\section*{Thue--Morse placement when resistor cells are wired in parallel}

Two matched resistors A and B are built from identical polysilicon cells in a row. The cell centres lie at $x_k=x_0+kd$, with pitch $d$ and $k=0,1,\dots,2^m-1$. Let $s(k)$ be the number of ones in the binary form of $k$, and let
\begin{equation}
t_k=(-1)^{s(k)} .
\label{eq:t}
\end{equation}
A cell with $t_k=+1$ belongs to A, and a cell with $t_k=-1$ belongs to B. For $m=2$ the signs are $+,-,-,+$, which is the order ABBA. For $m=3$ the order is ABBABAAB.

\subsection*{1. What the placement cancels}

For any function $f$ of position, the sum over A minus the sum over B is
\begin{equation}
S_m[f]=\sum_{k=0}^{2^m-1}t_k\,f(x_k).
\label{eq:S}
\end{equation}
Define the difference operator
\begin{equation}
D_jf(x)=f(x)-f(x+2^jd).
\label{eq:D}
\end{equation}
Apply $D_0,D_1,\dots,D_{m-1}$ in turn and multiply out. Each operator offers a choice: keep $x$, or shift by $2^jd$ and take a minus sign. A set of choices is a set of binary digits, so each $k$ from 0 to $2^m-1$ occurs once, with shift $kd$ and sign $t_k$. Hence
\begin{equation}
S_m[f]=D_0D_1\cdots D_{m-1}f(x_0).
\label{eq:prod}
\end{equation}

\textbf{Predict.} What does one operator $D_j$ do to the degree of a polynomial?

\textbf{Answer.} The leading powers cancel in the difference, so the degree of a nonconstant polynomial falls by one, and a constant becomes zero. After $m$ operators every polynomial of degree up to $m-1$ has vanished. With $m=n+1$, this says that $2^{n+1}$ cells cancel every polynomial $f$ of degree up to $n$. The order ABBA is the case $n=1$.

The theorem speaks of the function $f$ that is summed. Keep that in view for what follows.

\subsection*{2. The four-cell pair}

Put the origin at the centre of the ABBA row, so that the centres are at $-3d/2$, $-d/2$, $d/2$ and $3d/2$. Let the sheet resistance depend on $x$ alone and linearly,
\begin{equation}
R_\square(x)=R_{\square c}\,(1+\gamma x).
\label{eq:sheet}
\end{equation}
Each cell is a strip of length $\ell$ and width $w$ whose current flows along $x$, uniformly over the width. Contact and wiring resistances are set to zero. The resistance of cell $k$ is then
\begin{equation}
r_k=\frac1w\int_{x_k-\ell/2}^{x_k+\ell/2}R_\square(x)\,dx
=R_c\,(1+\gamma x_k),\qquad R_c=R_{\square c}\,\frac{\ell}{w}.
\label{eq:cell}
\end{equation}
The gradient inside a cell averages out, and $r_k$ is linear in the cell position. With the fractional change per pitch $\delta=\gamma d$, the four resistances are
\begin{equation}
r_{0,3}=R_c\left(1\mp\frac{3\delta}{2}\right),\qquad
r_{1,2}=R_c\left(1\mp\frac{\delta}{2}\right).
\label{eq:four}
\end{equation}
The sheet resistance is positive along all four strips, and so are the four resistances, if
\begin{equation}
|\delta|<\frac{1}{3/2+\ell/(2d)} ,
\label{eq:range}
\end{equation}
which is a premise for the resistor pair from here on.

\textbf{Predict.} The two cells of each resistor are wired in series. What is the mismatch?

\textbf{Answer.} Series resistances add, so the summed function is $r$ itself, and it has degree 1. The theorem applies:
\begin{equation}
r_0+r_3=r_1+r_2=2R_c .
\label{eq:series}
\end{equation}
The series pair matches for every allowed $\delta$.

Now put in a model system. The cells have $\ell=$ 30 $\mu$m, $w=$ 3 $\mu$m and $d=$ 40 $\mu$m. The sheet resistance at the centre is assumed to be 200 $\Omega$ per square, and the relative gradient $\gamma$ is assumed to be 0.05 per mm. Then $R_c=$ 2000.0 $\Omega$ and $\delta=$ 0.20 percent. From left to right the cells are
\begin{center}
\begin{tabular}{lcccc}
cell & 0 & 1 & 2 & 3\\
resistor & A & B & B & A\\
$r_k$ in $\Omega$ & 1994.0 & 1998.0 & 2002.0 & 2006.0
\end{tabular}
\end{center}
The outer two and the inner two have the same sum, as equation (\ref{eq:series}) demands.

\subsection*{3. A wrong attempt: the same cells in parallel}

\emph{The argument in this section is wrong, and so is its answer. Read it as a search for the faulty line.}

The two cells of A are now wired in parallel, and so are the two cells of B. Conductances add:
\begin{equation}
\frac1{R_A}=\frac1{r_0}+\frac1{r_3},\qquad
\frac1{R_B}=\frac1{r_1}+\frac1{r_2}.
\label{eq:par}
\end{equation}
The gradient is linear and the order is ABBA. The placement cancels linear gradients, so each resistor has the summed conductance of two cells at the centre:
\begin{equation}
\frac1{r_0}+\frac1{r_3}=\frac1{r_1}+\frac1{r_2}=\frac2{R_c}
\qquad\mbox{(wrong)}.
\label{eq:wrong}
\end{equation}
Taking reciprocals gives
\begin{equation}
R_A=R_B=\frac{R_c}{2}\qquad\mbox{(wrong)}.
\label{eq:wrongR}
\end{equation}
For the model pair both resistors come out at 1000.000 $\Omega$, with a mismatch of zero.

\subsection*{4. The symptom}

The attempt never used the size of $\delta$ or the ratio $\ell/d$. If it were right, it would hold for every $\delta$ allowed by equation (\ref{eq:range}), however short the strips. Shorten the strips at fixed $d$, and reduce $w$ in proportion so that $R_c$ stays fixed. As $\ell/d\to0$, the bound on $|\delta|$ tends to $2/3$.

\textbf{Predict.} Let $\delta$ rise with this bound towards $2/3$, staying below it. What happens to cell 0, and what does that do to resistor A?

\textbf{Answer.} By equation (\ref{eq:four}), $r_0$ tends to zero. Cell 0 becomes a short across resistor A, so $R_A$ tends to zero. Resistor B has no such cell. Its cells tend to $2R_c/3$ and $4R_c/3$, and their parallel value is
\begin{equation}
R_B\to\frac{(2/3)(4/3)}{2/3+4/3}\,R_c=\frac49R_c .
\label{eq:limit}
\end{equation}
One resistor tends to zero and the other does not. They can't be equal for all allowed $\delta$ and $\ell/d$, and neither tends to $R_c/2$. The attempt contains an error.

\subsection*{5. The faulty line}

Equation (\ref{eq:par}) is the rule for parallel resistors, and equation (\ref{eq:wrongR}) follows from equation (\ref{eq:wrong}). The fault is equation (\ref{eq:wrong}) itself.

\textbf{Predict.} Which function $f$ is being summed there, and is it a polynomial of degree 1?

\textbf{Answer.} The summed function is
\begin{equation}
f(x)=\frac{1}{R_c(1+\gamma x)}
=\frac1{R_c}\left(1-\gamma x+\gamma^2x^2-\cdots\right),
\label{eq:f}
\end{equation}
where the series holds for $|\gamma x|<1$. The resistance is linear in $x$, but its reciprocal is not. ABBA removes the constant and the linear term. The quadratic term stays, because
\begin{equation}
\sum_{k=0}^{3}t_kx_k^2=d^2\left(\frac94-\frac14-\frac14+\frac94\right)=4d^2 .
\label{eq:quad}
\end{equation}
So the conductances differ by $4\delta^2/R_c$ to second order in $\delta$. The attempt carried a property of $r$ over to $1/r$.

\subsection*{6. The mended derivation}

Two cells in parallel have the value product over sum. Both sums equal $2R_c$ by equation (\ref{eq:series}), so the products decide.

\textbf{Predict.} Which product is smaller, $r_0r_3$ or $r_1r_2$? Does the answer change if the gradient changes sign?

\textbf{Answer.} At a fixed sum, the pair that lies further apart has the smaller product. That is the outer pair, which belongs to A. A change of sign swaps the cells within each pair and leaves both products as they were. In full,
\begin{equation}
R_A=\frac{r_0r_3}{r_0+r_3}=\frac{R_c}{2}\left(1-\frac{9\delta^2}{4}\right),
\qquad
R_B=\frac{r_1r_2}{r_1+r_2}=\frac{R_c}{2}\left(1-\frac{\delta^2}{4}\right).
\label{eq:RAB}
\end{equation}
The difference and the relative mismatch are
\begin{equation}
R_A-R_B=-R_c\,\delta^2,\qquad
\frac{R_A-R_B}{R_B}=-\frac{2\delta^2}{1-\delta^2/4}.
\label{eq:result}
\end{equation}
No power of $\delta$ has been dropped. The result holds in the range of equation (\ref{eq:range}) under the premises of Section 2.

Try the symptom again. For ever shorter strips with $\delta\to2/3$, equation (\ref{eq:RAB}) gives $R_A\to0$ and $R_B\to4R_c/9$, in agreement with Section 4.

\subsection*{7. The size of the error}

\textbf{Predict.} In the model pair $\delta$ is 0.20 percent. Estimate the mismatch from the leading term $-2\delta^2$ before you read on.

\textbf{Answer.} Equation (\ref{eq:RAB}) gives
\begin{center}
\begin{tabular}{lcc}
 & wrong attempt & mended\\
$R_A$ in $\Omega$ & 1000.000 & 999.991\\
$R_B$ in $\Omega$ & 1000.000 & 999.999
\end{tabular}
\end{center}
Resistor A lies below resistor B by 8.00 m$\Omega$, or 8.00 parts per million (ppm) of $R_B$. The wrong attempt had put this at zero.

For comparison, place the same cells in the order AABB, again with each pair in parallel. To first order the mismatch is then $-2\delta$, and the full value has magnitude 3992 ppm. ABBA reduces the magnitude by a factor of 499. It turns a first-order error into a second-order one, but it doesn't remove the error.

The square in equation (\ref{eq:result}) also fixes how far the cells may be spread. Let the permitted magnitude of the mismatch be $\eta$. Setting $2\delta^2/(1-\delta^2/4)=\eta$ and solving for $\delta$ gives
\begin{equation}
|\delta|_{\max}=\sqrt{\frac{\eta}{2+\eta/4}},\qquad
d_{\max}=\frac{|\delta|_{\max}}{|\gamma|}.
\label{eq:dmax}
\end{equation}
With $\eta=$ 50 ppm and the assumed gradient, the pitch may grow to 100 $\mu$m. The cells themselves stay unchanged.

\subsection*{8. Would a longer sequence cure it?}

\textbf{Predict.} Eight cells in the order ABBABAAB cancel every quadratic. Does the parallel pair now match under the linear gradient?

\textbf{Answer.} It does not, and neither does any longer Thue--Morse row. To see this, write each difference as an integral,
\begin{equation}
D_jf(x)=-\int_0^{2^jd}f'(x+u)\,du ,
\label{eq:Dint}
\end{equation}
and insert it $m$ times into equation (\ref{eq:prod}). For a function with $m$ continuous derivatives along the row,
\begin{equation}
S_m[f]=(-1)^m\int_0^{d}du_0\int_0^{2d}du_1\cdots\int_0^{2^{m-1}d}du_{m-1}\;
f^{(m)}(x_0+u_0+\cdots+u_{m-1}).
\label{eq:rem}
\end{equation}
The $m$-th derivative of the function in equation (\ref{eq:f}) is
\begin{equation}
f^{(m)}(x)=\frac{(-1)^m\,m!\,\gamma^m}{R_c\,(1+\gamma x)^{m+1}} .
\label{eq:deriv}
\end{equation}
The two factors $(-1)^m$ cancel. If all cells and the positions between them have $1+\gamma x>0$, the remaining integrand has the sign of $\gamma^m$ everywhere. The conductance difference therefore has that sign too, and it is nonzero for every $\gamma\neq0$ and every $m$.

For small $\delta$ the factor $1+\gamma x$ tends to 1, and the integration volume is $d^m\,2^{0+1+\cdots+(m-1)}$. This gives the leading term
\begin{equation}
\frac1{R_A}-\frac1{R_B}\simeq\frac{m!\;2^{m(m-1)/2}}{R_c}\,\delta^m .
\label{eq:lead}
\end{equation}
For $m=2$ it is $4\delta^2/R_c$, as found in Section 5. For $m=3$ it is $48\delta^3/R_c$. Each resistor then has four cells and a conductance near $4/R_c$, so the relative mismatch of the resistances is $-12\delta^3$ to leading order. With the pitch and gradient of the model pair, the eight-cell mismatch has magnitude 0.096 ppm, which is smaller than the four-cell value but not zero.

The curves grow steeper from AABB to ABBA to ABBABAAB, as the leading error passes from first to second to third order in $\delta$. They show the magnitude of the relative mismatch for parallel wiring against the pitch $d$, with the gradient held at 0.05 per mm and the cells unchanged. The ABBA curve meets the permitted 50 ppm at a pitch of 100 $\mu$m, and the eight-cell curve lies below it over the whole range shown without reaching zero.

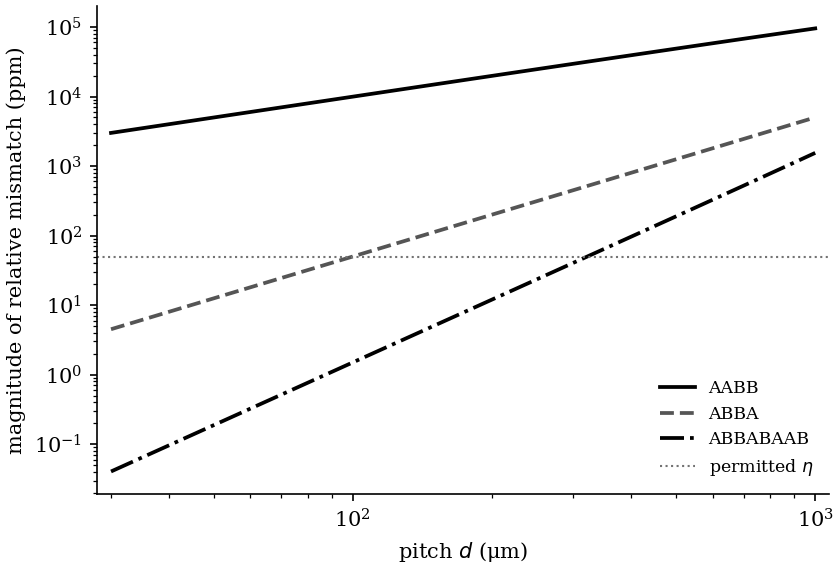

\subsection*{9. Carry it over to capacitors}

Four capacitor cells in the order ABBA have equal plate areas and the same permittivity. The dielectric thickness is taken as uniform under each plate and changes linearly from cell to cell, by the fraction $\delta$ of its central value per pitch. All four thicknesses are positive, so $|\delta|<2/3$. Fringing fields are left out.

\textbf{Predict.} Which wiring cancels the thickness gradient, series or parallel?

\textbf{Answer.} The capacitance of a cell is inversely proportional to its thickness, so $1/C$ is linear in position. In series the quantities $1/C$ add, and the two capacitors match. In parallel the capacitances add, and the summed function has the form of equation (\ref{eq:f}). The result is
\begin{equation}
\frac{C_A-C_B}{C_B}=\frac{1-\delta^2/4}{1-9\delta^2/4}-1=\frac{2\delta^2}{1-9\delta^2/4}.
\label{eq:cap}
\end{equation}

For both passives the test is the same. Write down the quantity that the wiring adds, express it as a function of position, and find its degree. If it is a polynomial of degree at most $n$, then $2^{n+1}$ cells in Thue--Morse order cancel it. If it is the reciprocal of a nonconstant linear function, positive along the row, a remainder is left, and equation (\ref{eq:rem}) gives its size.